# The Cramér–Rao limit of cavity ring-down trace detection

Light stored in an optical cavity leaks out as $Ae^{-t/\tau}$, and an absorbing trace gas shortens the decay time $\tau$. Let the whole decay be sampled at intervals $\Delta t$, with a known baseline and white noise of standard deviation $\sigma$ per sample, and let both $A$ and $\tau$ be fitted. Then, to leading order in $\Delta t/\tau$,

$$\frac{s(\hat\tau)}{\tau}\ \ge\ \frac{\sigma}{A}\sqrt{\frac{8\,\Delta t}{\tau}}, \tag{1}$$

$$s(\hat\alpha)\ \ge\ \frac{s_{\min}(\tau)}{c\,\tau^2}=\frac{\sigma}{A}\,\frac{\sqrt{8\,\Delta t}}{c\,\tau^{3/2}}. \tag{2}$$

Here $\alpha$ is the absorption coefficient of the trace gas and $c$ is the speed of light. A hat marks an estimate computed from the samples, $s$ is its standard deviation over repetitions of the measurement, and $s_{\min}$ is the lower bound on that standard deviation. Angle brackets will denote the mean over repetitions. Each comment below attaches to one symbol or phrase of this statement and supplies the step behind it.

### At "let": the premises

- **P1, cavity.** Two mirrors of power reflectance $R$ stand a distance $L$ apart. One mode is excited, and the source is off from $t=0$ on. The gas fills the space between the mirrors uniformly, its absorption is independent of intensity, and its group index is taken as 1.
- **P2, record.** The detector is linear in optical power. The $N$ samples are $y_k=f_k+\varepsilon_k$, with $f_k=Ae^{-t_k/\tau}+B$, $A>0$, $t_k=k\,\Delta t$ and $k=0,\dots,N-1$.
- **P3, noise.** The $\varepsilon_k$ are independent Gaussian variables of zero mean. Their variance $\sigma^2$ is known and does not depend on the signal.
- **P4, unknowns.** $A$ and $\tau$ are unknown. The baseline $B$ is known, and so is the decay time $\tau_0$ without the trace gas.
- **P5, estimate.** The estimate has finite variance and is unbiased throughout an open range of the unknowns.
- **P6, limit.** The step $h=\Delta t/\tau$ tends to zero ("densely sampled"), and the record length $X=N\Delta t/\tau$ tends to infinity ("whole decay").

Comments 6, 7, 8 and 12 relax P4 and P6 one part at a time.

### 1. At "$\tau$": how absorption enters

Absorption coefficients refer to power and to the natural logarithm: a path $\ell$ transmits the fraction $e^{-\alpha\ell}$. Let $\alpha_b$ be the loss coefficient of the carrier gas. A round trip takes the time $2L/c$ and includes two reflections and a path $2L$, so it multiplies the stored power by $R^2e^{-2(\alpha+\alpha_b)L}$. A single mode decays as a single exponential, and a time $t$ contains $ct/2L$ round trips. Hence

$$P(t)=P(0)\left[R^2e^{-2(\alpha+\alpha_b)L}\right]^{ct/2L}=P(0)\,e^{-t/\tau},\qquad \frac1\tau=c\left(\alpha+\alpha_b-\frac{\ln R}{L}\right). \tag{3}$$

Thus $\tau$ is the decay time of the power; the field amplitude decays with $2\tau$. Setting $\alpha=0$ defines $\tau_0$. Subtracting the two decay rates, at the same $R$, $L$ and $\alpha_b$, gives

$$\alpha=\frac1c\left(\frac1\tau-\frac1{\tau_0}\right). \tag{4}$$

The length has dropped out because the absorber occupies the whole path over which the light is timed. The amplitude does not appear in (4), but it is unknown and has to be found from the same samples as $\tau$.

### 2. At "white noise": the information in a record

Collect the unknowns in a vector $\theta$ and write $\partial_i=\partial/\partial\theta_i$. By P3 the probability density of a record is a product of Gaussians,

$$\rho(y\,|\,\theta)=(2\pi\sigma^2)^{-N/2}\exp\left[-\frac{1}{2\sigma^2}\sum_k\big(y_k-f_k(\theta)\big)^2\right].$$

Its logarithmic derivative, the score, is linear in the noise:

$$u_i=\partial_i\ln\rho=\frac1{\sigma^2}\sum_k\varepsilon_k\,\partial_if_k .$$

Therefore $\langle u_i\rangle=0$. The Fisher matrix is defined as the covariance of the score, $F_{ij}=\langle u_iu_j\rangle$. The product $u_iu_j$ is a double sum over samples, and independence, $\langle\varepsilon_k\varepsilon_l\rangle=\sigma^2\delta_{kl}$, reduces it to a single sum:

$$F_{ij}=\frac1{\sigma^2}\sum_k\partial_if_k\,\partial_jf_k . \tag{5}$$

For any vector $a$, the form $a^{\mathsf T}Fa$ equals $\sigma^{-2}\sum_k(a\cdot\nabla f_k)^2$. So $F$ is positive definite, and has an inverse, whenever no combination of small parameter changes leaves all the $f_k$ unchanged to first order.

### 3. At "$\ge$": why no unbiased estimate does better

Let $\hat g(y)$ estimate a smooth function $g(\theta)$ of the unknowns. Absence of bias means

$$\int\hat g(y)\,\rho(y\,|\,\theta)\,d^Ny=g(\theta).$$

By P5 this holds on an open range of $\theta$, so it can be differentiated. A shift of $\theta$ multiplies $\rho$ by the exponential of a linear function of the Gaussian variables $\varepsilon_k$. That factor is differentiable with respect to the shift in the mean-square sense, so the finite variance of $\hat g$ permits differentiation under the integral. With $\partial_i\rho=\rho\,u_i$ the result is $\langle\hat g\,u_i\rangle=\partial_ig$. Because the score has zero mean, the constant $g$ may be subtracted from $\hat g$:

$$\big\langle(\hat g-g)\,u_i\big\rangle=\partial_ig .$$

An estimate that follows the true value is thus forced to be correlated with the noise. Multiply by the components $a_i$ of any vector, sum over $i$, and apply the Cauchy–Schwarz inequality:

$$(a\cdot\nabla g)^2\le\big\langle(\hat g-g)^2\big\rangle\,\big\langle(a\cdot u)^2\big\rangle=s^2(\hat g)\;a^{\mathsf T}Fa .$$

Now choose $a=F^{-1}\nabla g$. Both $a\cdot\nabla g$ and $a^{\mathsf T}Fa$ become $\nabla g^{\mathsf T}F^{-1}\nabla g$, which is positive for $\nabla g\ne0$. Dividing by it leaves the Cramér–Rao inequality

$$s^2(\hat g)\ \ge\ \nabla g^{\mathsf T}F^{-1}\,\nabla g . \tag{6}$$

No fitting method was specified, so (6) covers every estimate that satisfies P5.

### 4. At "both $A$ and $\tau$ be fitted"

Take $\theta_1=\ln A$ and $\theta_2=\ln\tau$, each quantity being measured in a fixed unit, and put $x_k=t_k/\tau=kh$. The derivatives of the signal are

$$\partial_1f_k=Ae^{-x_k},\qquad \partial_2f_k=A\,x_ke^{-x_k}.$$

For $N\ge2$ these two sequences are linearly independent. Equation (5) becomes

$$F=\frac{A^2}{\sigma^2}\begin{pmatrix}S_0&S_1\\S_1&S_2\end{pmatrix},\qquad S_m=\sum_kx_k^m\,e^{-2x_k}. \tag{7}$$

For $g=\tau=e^{\theta_2}$ the gradient is $(0,\tau)$, so (6) selects the element $(F^{-1})_{22}=(\sigma/A)^2S_0/(S_0S_2-S_1^2)$. This gives

$$\frac{s^2(\hat\tau)}{\tau^2}\ \ge\ \frac{\sigma^2}{A^2}\,\frac1W,\qquad W=S_2-\frac{S_1^2}{S_0}. \tag{8}$$

The subtraction in $W$ is a Schur complement: eliminating a fitted parameter $r$ replaces each remaining element $F_{ij}$ by $F_{ij}-F_{ir}F_{rj}/F_{rr}$.

The quadratic $S_2-2\mu S_1+\mu^2S_0$ is smallest at $\mu=S_1/S_0$, where it equals $W$. Hence

$$W=\min_\mu\sum_k(x_k-\mu)^2e^{-2x_k}. \tag{9}$$

A change of $\tau$ alters the signal by a multiple of $xe^{-x}$. A change of amplitude can imitate the part $\mu e^{-x}$ of that shape, and $W$ is the squared length of the remainder. Every term in (9) is non-negative, so appending samples cannot lower $W$. The bound for an endless record is therefore also a lower bound for each shorter record with the same start and step.

### 5. At the 8

Under P6 the sums in (7), multiplied by $h$, are Riemann sums:

$$hS_m\ \to\ \int_0^\infty x^me^{-2x}\,dx=\frac{m!}{2^{m+1}} .$$

The values for $m=0,1,2$ are $\tfrac12$, $\tfrac14$ and $\tfrac14$. The matrix built from them has the determinant $\tfrac18-\tfrac1{16}=\tfrac1{16}$, so

$$F=\frac{A^2}{\sigma^2h}\begin{pmatrix}\tfrac12&\tfrac14\\[2pt]\tfrac14&\tfrac14\end{pmatrix},\qquad F^{-1}=\frac{\sigma^2h}{A^2}\begin{pmatrix}4&-4\\-4&8\end{pmatrix}. \tag{10}$$

The lower right element gives $s^2(\hat\tau)/\tau^2\ge8h\,\sigma^2/A^2$. Its square root, with $h=\Delta t/\tau$, is (1).

Equation (9) shows where the 8 comes from. The weights $e^{-2x_k}$ add up to $1/(2h)$. Under these weights $x$ has the mean $\tfrac12$ and the variance $\tfrac14$. $W$ is the total weight times the variance, which is $1/(8h)$.

If $A$ were known, $F$ would be the single number $F_{22}$, and the bound would be $1/F_{22}=4h\,\sigma^2/A^2$. Fitting the amplitude therefore doubles the variance bound and raises the bound on $s(\hat\tau)$ by the factor $\sqrt2$.

### 6. At "densely sampled"

For an endless record the sums can be done at any step. Put $q=e^{-2h}$, start from the geometric series $\sum_kq^k=1/(1-q)$, and apply $q\,d/dq$ once and twice:

$$S_0=\frac1{1-q},\qquad S_1=\frac{hq}{(1-q)^2},\qquad S_2=\frac{h^2q(1+q)}{(1-q)^3}.$$

Since $S_1^2/S_0=h^2q^2/(1-q)^3$, the difference in (8) is $W=h^2q/(1-q)^3$. With $1-q=2e^{-h}\sinh h$,

$$\frac1W=\frac{8\,e^{-h}\sinh^3h}{h^2}=8h\left[1-h+O(h^2)\right]. \tag{11}$$

At a small finite step the bound on $s(\hat\tau)$ thus lies below the right side of (1), by the fraction $h/2$ to first order. This is why (1) is stated to leading order.

The first-order term comes from placing a sample at $t=0$. If the samples are taken at $t_k=(k+\tfrac12)\Delta t$ instead, the shift of $x_k$ in (9) is absorbed by $\mu$, and every weight is multiplied by $e^{-h}$. Then $1/W=8\sinh^3h/h^2$. This exceeds $8h$ because $\sinh h>h$, so with such sampling (1) holds at every step size.

### 7. At "the whole decay"

Keep $h\to0$ but stop the record at a finite $X$. Then $hS_m\to I_m=\int_0^Xx^me^{-2x}dx$. With $E=e^{-2X}$, integration by parts gives $I_m=\tfrac m2I_{m-1}-\tfrac12X^mE$ for $m\ge1$, and so

$$I_0=\frac{1-E}2,\qquad I_1=\frac{1-(1+2X)E}4,\qquad I_2=\frac{1-(1+2X+2X^2)E}4 .$$

In the determinant the terms linear in $X$ cancel, and so do the terms in $X^2E^2$:

$$I_0I_2-I_1^2=\frac{(1-E)^2-4X^2E}{16}.$$

The 8 in (1) and (2) is therefore replaced by

$$G(X)=\frac{I_0}{I_0I_2-I_1^2}=\frac{8\,(1-E)}{(1-E)^2-4X^2E}. \tag{12}$$

For large $X$ the relative excess of $G$ over 8 has the leading term $4X^2e^{-2X}$.

### 8. At "known baseline"

If $B$ is fitted too, add the parameter $\theta_3=B/A_*$, where $A_*$ is a constant equal to the true amplitude. Then $\partial_3f_k=A$ for every sample, and in the dense limit

$$F=\frac{A^2}{\sigma^2h}\begin{pmatrix}I_0&I_1&J_0\\I_1&I_2&J_1\\J_0&J_1&X\end{pmatrix},$$

with $J_0=\int_0^Xe^{-x}dx=1-e^{-X}$ and $J_1=\int_0^Xxe^{-x}dx=1-(1+X)e^{-X}$. Eliminating the baseline by the rule of comment 4 leaves the elements

$$\tilde I_0=I_0-\frac{J_0^2}X,\qquad \tilde I_1=I_1-\frac{J_0J_1}X,\qquad \tilde I_2=I_2-\frac{J_1^2}X,$$

and the 8 is replaced by

$$G_B(X)=\frac{\tilde I_0}{\tilde I_0\tilde I_2-\tilde I_1^2}. \tag{13}$$

For a long record, drop the terms that contain $e^{-X}$. Then $\tilde I_0=\tfrac12-\tfrac1X$ and $\tilde I_1=\tilde I_2=\tfrac14-\tfrac1X$. The denominator of (13) becomes $\tfrac14(\tfrac14-\tfrac1X)$, so

$$G_B\simeq8\,\frac{X-2}{X-4}\qquad(X\gg4).$$

With a fitted baseline the limit 8 is approached as $1/X$, whereas with a known baseline it is approached exponentially. The table gives the factors by which (12) and (13) multiply the right sides of (1) and (2).

How long must a record be to count as the whole decay? The plot shows the two factors against $X$ in the dense limit, at fixed $\sigma/A$, $\Delta t$ and $\tau$, and marks the record length $X$ = 12.1 of the example in comment 13. With a known baseline, five decay times bring the bound within 0.23 % of its limit, whereas with a fitted baseline it is then still 53 % above the limit, and 12 % above it at the marked length.

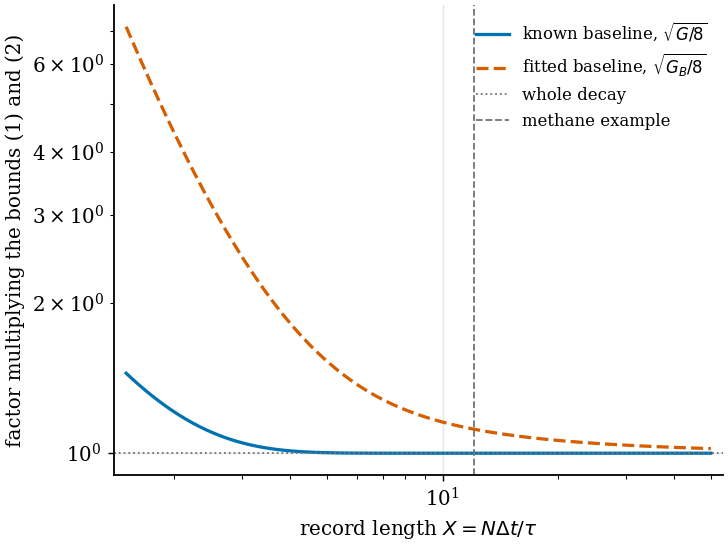

| Record length $X$ | Known baseline, $\sqrt{G/8}$ | Fitted baseline, $\sqrt{G_B/8}$ |
|---|---|---|
| 2 | 1.210 | 4.378 |
| 3 | 1.049 | 2.476 |
| 5 | 1.002 | 1.528 |
| 10 | 1.000 | 1.154 |
| 20 | 1.000 | 1.061 |

### 9. At "$\ge$" again: a fit that reaches the bound

Return to P4 and P6. The least-squares estimate minimises $\sum_k(y_k-f_k)^2$ and so satisfies

$$\sum_k\big(y_k-f_k(\hat\theta)\big)\,\partial_if_k(\hat\theta)=0 .$$

Write $\hat\theta=\theta+\delta\theta$ and keep terms of first order in the noise. The bracket becomes $\varepsilon_k-\delta\theta\cdot\nabla f_k$. After division by $\sigma^2$ the equations read $F\,\delta\theta=u$. Hence $\delta\theta=F^{-1}u$, which has zero mean and the covariance $F^{-1}FF^{-1}=F^{-1}$. To first order in $\sigma/A$, least squares is unbiased and reaches the bound. By (10), its errors in amplitude and decay time have the correlation coefficient $-4/\sqrt{4\cdot8}=-1/\sqrt2$.

The second row of $F^{-1}$ shows how each sample acts on the result:

$$\frac{\delta\tau}{\tau}=\frac hA\sum_kw(x_k)\,\varepsilon_k,\qquad w(x)=4\,(2x-1)\,e^{-x}. \tag{14}$$

A positive noise excursion before $t=\tau/2$ shortens the fitted decay time, and a later one lengthens it. The integrals of comment 5 give

$$\int_0^\infty w\,e^{-x}dx=0,\qquad\int_0^\infty w\,xe^{-x}dx=1,\qquad\int_0^\infty w^2dx=8 .$$

The first says that a change of amplitude leaves the fitted $\tau$ unchanged. The second says that a change of $\tau$ is recovered in full. The third returns the variance $8h\,\sigma^2/A^2$.

### 10. At "$\sigma$" and "$\Delta t$"

The bound contains these two quantities through the product $\sigma^2\Delta t$. Suppose each sample is the mean, over its own interval $\Delta t$, of a signal with continuous white noise of one-sided spectral density $\Phi$. The noise then has the correlation function $\tfrac12\Phi\,\delta(t-t')$. Means over separate intervals are independent, and each has the variance

$$\sigma^2=\frac1{\Delta t^2}\int_0^{\Delta t}\!\!\int_0^{\Delta t}\frac\Phi2\,\delta(t-t')\,dt\,dt'=\frac{\Phi}{2\,\Delta t}.$$

The averaging leaves the decay time unchanged and multiplies the amplitude by $(1-e^{-h})/h$, which tends to 1. Inserting $\sigma^2$ in (1) gives

$$\frac{s(\hat\tau)}{\tau}\ \ge\ \frac2A\sqrt{\frac\Phi\tau}.$$

The sample interval has cancelled. For such a detector in the dense limit, faster sampling supplies more samples but makes each of them noisier, and the bound stays the same.

### 11. At "$c\tau^2$"

Apply (6) directly to the function (4), written as $g=(e^{-\theta_2}-1/\tau_0)/c$. Its gradient is $(0,-1/c\tau)$, so

$$s(\hat\alpha)\ \ge\ \frac{\sqrt{(F^{-1})_{22}}}{c\tau}=\frac1{c\tau}\,\frac\sigma A\sqrt{\frac{8\,\Delta t}\tau}.$$

This is (2), obtained without linearising $1/\tau$. It applies to unbiased estimates of $\alpha$, as (1) applies to unbiased estimates of $\tau$. To first order in the noise, inserting the least-squares $\hat\tau$ in (4) gives $\delta\alpha=-\delta\tau/(c\tau^2)$. At that order one fit reaches both bounds, and $s(\hat\alpha)=s(\hat\tau)/(c\tau^2)$.

At fixed $A$, $\sigma$ and $\Delta t$, the bound falls as $\tau^{-3/2}$. One power of $\tau$ comes from the path $c\tau$ that the light travels in a decay time. The remaining half power comes from the number $\tau/\Delta t$ of samples in that time.

The $\tau$ in (2) is the decay time with the absorber present. Let $z=\alpha c\tau_0$ be the ratio of the absorber's loss to all other losses, so that $\tau=\tau_0/(1+z)$. Then

$$\frac{s(\hat\alpha)}\alpha\ \ge\ \frac\sigma A\sqrt{\frac{8\,\Delta t}{\tau_0}}\;\frac{(1+z)^{3/2}}z .$$

The last factor diverges for both small and large $z$. Its logarithmic derivative, $\frac{3}{2(1+z)}-\frac1z$, vanishes at $z=2$. At fixed $A/\sigma$, $\Delta t$ and $\tau_0$, the relative bound is therefore smallest when the absorber cuts the decay time to $\tau_0/3$.

### 12. At "$\alpha$": repeated decays, a measured reference and the mole fraction

Take $M$ decays with independent noise, a common $\tau$ and separately fitted amplitudes $A_j$. The sum (5) now runs over all the records, and no element of $F$ couples two different amplitudes. Eliminating the amplitudes one by one leaves the information $W\sum_jA_j^2/\sigma^2$ for $\ln\tau$. If the true amplitudes are equal, the variance bound is divided by $M$.

Now let $\tau_0$ be unknown as well, and let it be measured in $M_0$ further decays with the same $A$, $\sigma$ and $\Delta t$. The two sets of records share no fitted parameter, so $F$ is block diagonal. The derivatives of (4) with respect to $\ln\tau$ and $\ln\tau_0$ are $-1/c\tau$ and $+1/c\tau_0$, and (6) gives

$$s^2(\hat\alpha)\ \ge\ \frac{8\,\Delta t\,\sigma^2}{c^2A^2}\left(\frac1{M\tau^3}+\frac1{M_0\tau_0^3}\right). \tag{15}$$

For $\alpha\to0$ and $M_0=M$, the bound on $s(\hat\alpha)$ is $\sqrt{2/M}$ times the single-decay value (2).

Let the gas be ideal, with total number density $n=p/k_BT$ at pressure $p$ and temperature $T$. A trace species of mole fraction $\chi$ and absorption cross-section $\kappa$ gives $\alpha=\chi n\kappa$. With $n$ and $\kappa$ known,

$$s_{\min}(\chi)=\frac{s_{\min}(\alpha)}{n\kappa}. \tag{16}$$

Define the detection limit $\chi_d$ as three times this bound at $\chi=0$, with $M$ decays each for sample and reference. Equations (15) and (16) give

$$\chi_d=\frac{3}{n\kappa\,c\tau_0}\,\frac\sigma A\sqrt{\frac{16\,\Delta t}{M\tau_0}}. \tag{17}$$

### 13. With numbers: methane in hydrogen

A model stream of hydrogen at 100 kPa and 300 K carries 10 nmol/mol of methane and is probed near 1650 nm. The methane cross-section at the probe wavelength and under these conditions is assumed to be 10⁻²⁰ cm². The hydrogen is assumed transparent, $\alpha_b=0$, and the reference is the same hydrogen without methane.

The cavity has an assumed length of 50 cm and an assumed mirror reflectance of 0.99998. The assumed noise ratio $\sigma/A$ is 0.005, and each record consists of an assumed 5000 samples at an assumed spacing of 200 ns. All results below belong to this model.

**Signal.** Equation (3) gives $\tau_0$ = 83.39 µs, which corresponds to a path $c\tau_0$ of 25.0 km. The number density is 2.41 × 10¹⁹ cm⁻³, so the methane contributes $\alpha$ = 2.41 × 10⁻⁹ cm⁻¹, a loss ratio $z$ of 0.00604. The decay time falls by 500 ns, to $\tau$ = 82.89 µs.

**Premise P6.** The step is $h$ = 0.00241 and the record length is $X$ = 12.1. By (11), the finite step lowers the bound on the standard deviation by 0.12 %. By (12), the finite length raises it by the fraction 9.7 × 10⁻⁹. The values that follow use the limiting forms (1) and (2).

**One decay, with $B$ and $\tau_0$ known.**

| Quantity | Equation | Lower bound |
|---|---|---|
| $s(\hat\tau)/\tau$ | (1) | 6.95 × 10⁻⁴ |
| $s(\hat\tau)$ | (1) | 57.6 ns |
| $s(\hat\alpha)$ | (2) | 2.80 × 10⁻¹⁰ cm⁻¹ |
| $s(\hat\chi)$ | (16) | 1.16 nmol/mol |

Fitting the baseline from the same record would multiply each entry by 1.12, according to (13).

**Averaged decays, with $B$ known and $\tau_0$ measured.** For 100 decays of the sample and as many of the reference, (15) gives $s(\hat\alpha)\ge$ 3.94 × 10⁻¹¹ cm⁻¹. By (16), no unbiased estimate of the methane fraction from these records has a standard deviation below 0.163 nmol/mol, which is 1.6 % of the amount present. The detection limit (17) of the model is 0.487 nmol/mol of methane in hydrogen.